THE HARMONIC LADDER OF MODES AND THE HARDY–RAMANUJAN LEVEL DENSITY

Result

A field has independent harmonic modes with angular frequencies ω, 2ω, 3ω, …, one mode at each frequency. Energies are counted from the ground state, and the number of photons is unrestricted. The levels are E = nħω with n = 0, 1, 2, …, and p(n) is the number of states in level n. Let k be the Boltzmann constant, T the temperature, x = ħω/(kT) and y = 4π²/x. For x > 0 the canonical partition function Z and the heat capacity C obey

ln Z(x) = π²/(6x) + ½ ln(x/(2π)) − x/24 + ln Z(y),   (1)

C = (π²/3) k/x − k/2 + kΔ.   (2)

At high temperature, x → 0, the remainders are exponentially small: ln Z(y) ∼ e^(−y) and Δ ∼ y(y − 2)e^(−y). For n → ∞ the degeneracy follows the Hardy–Ramanujan formula

p(n) ∼ exp(π√(2n/3))/(4n√3).   (3)

The sign ∼ means that the ratio of the two sides tends to 1. Sums and products over j and m run from 1 to ∞ unless stated otherwise, complex square roots take the principal branch, and a stands for π²/6.

Problem 1. The ladder of a transmission line

A uniform lossless line of length ℓ has inductance L₀ and capacitance C₀ per unit length, both independent of frequency and temperature. Its ends are open and its net charge is zero. Show that its modes form the ladder with ω = πv/ℓ, where v = 1/√(L₀C₀), and that

Z(x) = Σ_n p(n) e^(−nx) = Π_j 1/(1 − e^(−jx)).   (4)

Solution. Let ξ be the position along the line and Φ(ξ, t) the flux variable, so that the voltage is ∂Φ/∂t and the current is −(1/L₀) ∂Φ/∂ξ. The Lagrangian is the integral over 0 ≤ ξ ≤ ℓ of

(C₀/2)(∂Φ/∂t)² − (∂Φ/∂ξ)²/(2L₀).

The current vanishes at the open ends, so Φ = Φ₀(t) + Σ_j Φ_j(t) cos(jπξ/ℓ). The momentum conjugate to the uniform part Φ₀ is the net charge. It is conserved and fixed at zero, so this part adds no states. The cosines are mutually orthogonal, as are their derivatives, and the remaining Lagrangian is

Σ_j (C₀ℓ/4)[(dΦ_j/dt)² − (jπv/ℓ)² Φ_j²].

Each term is an oscillator of frequency jω. With n_j photons in mode j, the energy above the ground state is nħω, where

n = n₁ + 2n₂ + 3n₃ + ….

Thus n measures the energy in units of ħω, while the photon number is Σ_j n_j. A state of level n is a way of writing n as a sum of positive integers without regard to order, the part j occurring n_j times. Hence p(n) is the number of partitions of n, with p(0) = 1. For example, 4 = 3 + 1 = 2 + 2 = 2 + 1 + 1 = 1 + 1 + 1 + 1 gives p(4) = 5.

Summing e^(−nx) level by level gives the first form in (4). Summing over each n_j separately gives one geometric series for each mode, and so the product.

Problem 2. The partition function

Prove (1), extend it to complex arguments z with Re z > 0, and show that for real y > 0

e^(−y) ≤ ln Z(y) ≤ e^(−y)/(1 − e^(−y))².   (5)

Solution. Expanding the logarithm of each factor in (4) gives

ln Z(x) = Σ_j Σ_m e^(−jmx)/m = Σ_m 1/[m(e^(mx) − 1)].   (6)

Insert the Mellin representation e^(−u) = (1/(2πi)) ∫ Γ(s) u^(−s) ds, taken upward along Re s = 3/2. On this line both sums converge absolutely and produce Riemann zeta functions:

ln Z(x) = (1/(2πi)) ∫ M(s) x^(−s) ds,   M(s) = Γ(s) ζ(s) ζ(s + 1).

Move the line to Re s = −3/2. In the strip between the lines, Γ decays exponentially with |Im s| and ζ grows at most as a power, so the horizontal pieces vanish. Three poles are crossed.

At s = 1 the function ζ(s) has residue 1, and M(s)x^(−s) has residue ζ(2)/x = π²/(6x).

At s = 0 the pole is double. With γ Euler's constant, Γ(s) = 1/s − γ + O(s) and ζ(s + 1) = 1/s + γ + O(s), so their product is 1/s² + O(1). The residue is therefore the derivative of ζ(s)x^(−s) at zero. With ζ(0) = −1/2 and ζ′(0) = −½ ln(2π), it equals ½ ln(x/(2π)).

At s = −1 the function Γ has residue −1, and ζ(−1) = −1/12. The residue is −ζ(−1)ζ(0)x = −x/24.

For the integral left on Re s = −3/2, use Riemann's functional equation in the two forms

ζ(s) = 2^s π^(s−1) sin(πs/2) Γ(1 − s) ζ(1 − s),

ζ(s + 1) = 2^(s+1) π^s cos(πs/2) Γ(−s) ζ(−s).

Multiplying them and using Γ(s)Γ(1 − s) = π/sin(πs) gives M(s) = (2π)^(2s) M(−s). The substitution s → −s then turns the remaining integral into the original one with x replaced by 4π²/x. It equals ln Z(y), which proves (1).

The series (6) defines an analytic function ln Z(z) for Re z > 0, and z → 4π²/z maps this half-plane onto itself. By the identity theorem, (1) holds throughout it. The double series has positive coefficients, so |ln Z(z)| ≤ ln Z(Re z).

Finally put q = e^(−y). The first term of the double series is q, which is the lower bound in (5). Each term q^m/[m(1 − q^m)] of the single series is at most q^m/(1 − q), and summing these gives the upper bound. Together they give ln Z(y) ∼ e^(−y).

Problem 3. Energy, entropy and heat capacity

Write the mean energy as U = ħωN(x), so that N is the mean of n. Prove (2), and show that N and the entropy S are

N(x) = π²/(6x²) − 1/(2x) + 1/24 − (y/x)N(y),   (7)

S/k = π²/(3x) + ½ ln(x/(2π)) − 1/2 + ln Z(y) − yN(y).   (8)

Find also the standard deviation σ of n.

Solution. Differentiating the first form of (4) gives N = −d ln Z/dx and σ² = d² ln Z/dx². Since dx/dT = −x/T, the heat capacity in units of k is c(x) = C/k = −x² dN/dx = x²σ². The product form gives the mode sums

N(x) = Σ_j j/(e^(jx) − 1),   c(x) = Σ_j f(jx),   f(u) = (u/2)²/sinh²(u/2).

Now differentiate (1). Because dy/dx = −y/x, the derivative of ln Z(y) with respect to x is (y/x)N(y), and (7) follows. In S/k = ln Z + xN the terms ∓x/24 cancel, which leaves (8). A second differentiation, with dN(y)/dy = −c(y)/y², gives

c(x) = π²/(3x) − 1/2 + Δ,   Δ = c(y) − 2yN(y).

This is (2). For y → ∞ the term j = 1 dominates each mode sum, so N(y) ∼ e^(−y), c(y) ∼ y²e^(−y) and Δ ∼ y(y − 2)e^(−y). The spread of n is σ = √c/x, so that σ² ∼ π²/(3x³) for x → 0.

The integral of f from 0 to ∞ is π²/3. The first term of (2) is therefore what results when the sum over modes is replaced by an integral. The second term, −k/2 = −k f(0)/2, is independent of the mode spacing.

Problem 4. From the partition function back to the levels

For n ≥ 1 define ν = n − 1/24, x₀ = √(a/ν) and λ = a/x₀ = νx₀ = π√(ν/6). Show that for n → ∞

p(n) = (x₀/(2π))^(3/2) e^(2λ) J + O(exp(2λ − δ/x₀)),   (9)

where δ = 1 − (1 + 4/π²)^(−1/2) = 0.156 and

J = ∫ √(1 + iu) exp(−λu²/(1 + iu)) du, taken over −1 ≤ u ≤ 1.   (10)

Solution. Put z = x₀ + iθ. By (4), Z(z) is a Fourier series in θ with coefficients p(n)e^(−nx₀), so

p(n) = (1/(2π)) ∫ Z(z) e^(nz) dθ, taken over −π ≤ θ ≤ π.   (11)

By (1) the integrand equals √(z/(2π)) exp(a/z + νz) Z(4π²/z). The exponent a/z + νz is stationary at z = x₀, which fixes the choice of x₀. Split the range at |θ| = x₀.

In the outer part, x₀ ≤ |θ| ≤ π, the inequality sin(|θ|/2) ≥ |θ|/π gives

|e^z − 1|² = (e^(x₀) − 1)² + 4e^(x₀) sin²(θ/2) ≥ x₀²(1 + 4/π²).

The term m = 1 of the single series in (6) thus has modulus at most (1 − δ)/x₀. Every other term has modulus at most 1/(m²x₀), because |e^(mz) − 1| ≥ e^(mx₀) − 1 ≥ mx₀. Since Σ_m 1/m² = a, it follows that |Z(z)| ≤ exp((a − δ)/x₀). With |e^(nz)| = exp(λ + x₀/24), the outer part lies within the error term of (9).

In the inner part, |θ| ≤ x₀, the real part of 4π²/z is at least 2π²/x₀. By (5) and the bound for complex arguments, Z(4π²/z) = 1 + O(exp(−2π²/x₀)). Set θ = x₀u, so that

a/z + νz = λ[1/(1 + iu) + 1 + iu] = 2λ − λu²/(1 + iu).

The real part of this exponent does not exceed 2λ, and 2π² > δ. Replacing Z(4π²/z) by 1 therefore also stays within the error term. What remains is the first term of (9).

Problem 5. The Hardy–Ramanujan formula

Show that

p(n) = [e^(2λ)/(4ν√3)] (1 − 1/(2λ))   (12)

up to a relative error O(n exp(−δ/x₀)), which is exponentially small in √n. Deduce (3), its first correction and the level density.

Solution. In (10) substitute r = √(1 + iu) and w = u/r, which turns the exponent into −λw². From r − 1/r = iw follows

r = iw/2 + √(1 − w²/4).

This function is analytic for |w| < 2 and obeys r(−w) = 1/r(w). Since du = −2ir dr,

J = ∫ g(w) exp(−λw²) dw,   g(w) = −(2i/3) d(r³)/dw.

The path stays within |w| < 1. Its end points have real parts ±b, with b = 2^(−1/4) cos(π/8), and at both of them Re w² = 1/2. By Cauchy's theorem the path can be replaced by the real segment from −b to b and two vertical pieces. On these pieces Re w² ≥ 1/2, so they contribute O(e^(−λ/2)).

On the real segment the odd part of g integrates to zero. Cubing r − 1/r = iw gives r³ − 1/r³ = i(3w − w³), so the even part of g is 1 − w². Because b² > 1/2, extending its integral to the whole real axis costs a further O(e^(−λ/2)). The Gaussian integrals give

J = √(π/λ) (1 − 1/(2λ)) + O(e^(−λ/2)).

Here λ/2 = a/(2x₀) exceeds δ/x₀, so this error is covered by the one in (9). The prefactors combine to

(x₀/(2π))^(3/2) √(π/λ) = √3 x₀²/(2π²) = 1/(4ν√3),

which proves (12).

For large n, 2λ = π√(2n/3) − π/(24√(6n)) + O(n^(−3/2)) and 1/(2λ) = 3/(π√(6n)) + O(n^(−3/2)). Hence

p(n) = [exp(π√(2n/3))/(4n√3)] [1 − (3/π + π/24)/√(6n) + O(1/n)].   (13)

The second bracket tends to 1, which proves (3). Define the level density as the number of states per level spacing, ρ(E) = p(n)/(ħω) at E = nħω. Then

ρ(E) ∼ exp(π√(2E/(3ħω)))/(4E√3).

Problem 6. Canonical and microcanonical entropy

Choose the temperature so that N(x) = n. Show that for x → 0

ln p(n) = S/k − ln(σ√(2π)) + O(x).   (14)

Solution. Up to an exponentially small remainder, (7) reads ν = a/x² − 1/(2x). The three factors of (12) then follow from

2λ = (2a/x)√(1 − x/(2a)) = 2a/x − 1/2 + O(x),

1/(4ν√3) = [√3 x²/(2π²)] (1 + O(x)),

and 1 − 1/(2λ) = 1 + O(x). On the canonical side, (8) gives e^(S/k) = √(x/(2π)) exp(2a/x − 1/2) up to an exponentially small relative error, and Problem 3 gives 2πσ² = [2π³/(3x³)](1 + O(x)). Dividing √(x/(2π)) by √(2π³/(3x³)) yields √3 x²/(2π²), the prefactor found above. This proves (14).

The canonical entropy thus counts the states of σ√(2π) levels, each with the degeneracy of the level at the mean energy. The difference S/k − ln p(n) grows as ln(1/x) while S/k grows as 1/x, so k ln p(n) ∼ S.

Problem 7. A niobium coplanar resonator

Model a niobium coplanar resonator of length ℓ = 15 mm as the line of Problem 1, taking its premises to hold for every mode and every temperature below. The wave speed is an assumed parameter, v = 1.25 × 10⁸ m/s, so the results belong to this model and describe its electromagnetic modes.

(a) Find the mode spacing and the heat capacity at 0.02, 0.05, 0.1 and 1 K.
(b) Find the energy, its spread and the entropy at 1 K.
(c) Count the states of level n = 40, and compare the two entropies at that energy.

Solution. (a) The fundamental frequency is ω/(2π) = v/(2ℓ) = 4.17 GHz. This gives ħω = 0.0172 meV and ħω/k = 0.200 K. In terms of the line, (2) becomes

C = πk²Tℓ/(3ħv) − k/2 + kΔ.

The first term is proportional to the length, and the second depends on neither ℓ nor v. In the table, C/k is the mode sum of Problem 3, and Δ is calculated separately from c(y) − 2yN(y).

T (K) | x | C/k | π²/(3x) − 1/2 | Δ
0.02 | 10.0 | 0.004547 | −0.1710 | 0.1755
0.05 | 4.00 | 0.3266 | 0.3226 | 0.0040
0.1 | 2.00 | 1.145 | 1.145 | 9.3 × 10⁻⁷
1 | 0.200 | 15.95 | 15.95 | 7.0 × 10⁻⁸²

In each row the last two entries add up to C/k, within rounding. The two-term expression is negative below T = 3ħω/(2π²k) = 0.0304 K, whereas the mode sum is positive, so Δ must be kept there. At 0.1 K, Δ is already below a hundred-thousandth of C/k. At 1 K the heat capacity is C = 2.20 × 10⁻²² J/K.

How far can the resonator be cooled before the first two terms of (2) fail? The plot compares the mode sum for C/k with π²/(3x), with π²/(3x) − 1/2 and with the remainder Δ, for ℓ = 15 mm and v = 1.25 × 10⁸ m/s. Down to about 0.05 K the mode sum follows the two-term line, which lies 1/2 below π²/(3x); on further cooling the modes freeze out and C falls exponentially to zero, while that line turns negative at 0.0304 K and Δ rises toward 1/2 to make up the difference.

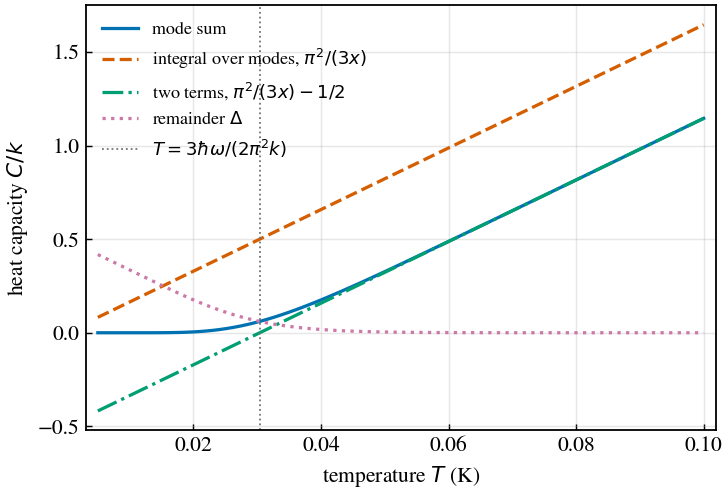

(b) At 1 K, equation (7) gives N = 38.7, or U = 0.666 meV, and the spread of n is σ = 20.0. This energy is carried by a mean number of Σ_j 1/(e^(jx) − 1) = 11.2 photons. Equation (8) gives S/k = 14.2.

(c) Euler's pentagonal number theorem states that 1/Z is the sum of (−1)^m exp(−xm(3m − 1)/2) over all integers m. Multiplying by (4) and comparing powers of e^(−x) gives, for n ≥ 1,

p(n) = p(n − 1) + p(n − 2) − p(n − 5) − p(n − 7) + p(n − 12) + p(n − 15) − …,

with p = 0 for negative arguments. This recurrence supplies the counts with which the asymptotic formulas are compared.

n | p(n) | formula (12) | formula (3)
10 | 42 | 41.6 | 48.1
20 | 627 | 625.8 | 692.4
40 | 37338 | 37330.6 | 40080.1

Level n = 40 lies at E = 0.689 meV and holds 37338 states, so ρ = 2.17 × 10⁶ states per meV. Formula (12) falls short of the count by 0.020 percent. The count is 0.932 times the Hardy–Ramanujan value (3), and the first correction in (13) predicts the ratio 0.930.

The temperature at which this level is the mean energy follows from (7). Without its exponentially small remainder, that equation is a quadratic in 1/x with the positive root

1/x = [1/2 + √(1/4 + 4aν)]/(2a),

which gives T = 1.016 K. There the canonical entropy is S/k = 14.49, and the microcanonical entropy in the same unit is ln p(n) = 10.53. Their difference is 3.96, compared with ln(σ√(2π)) = 3.94 from (14).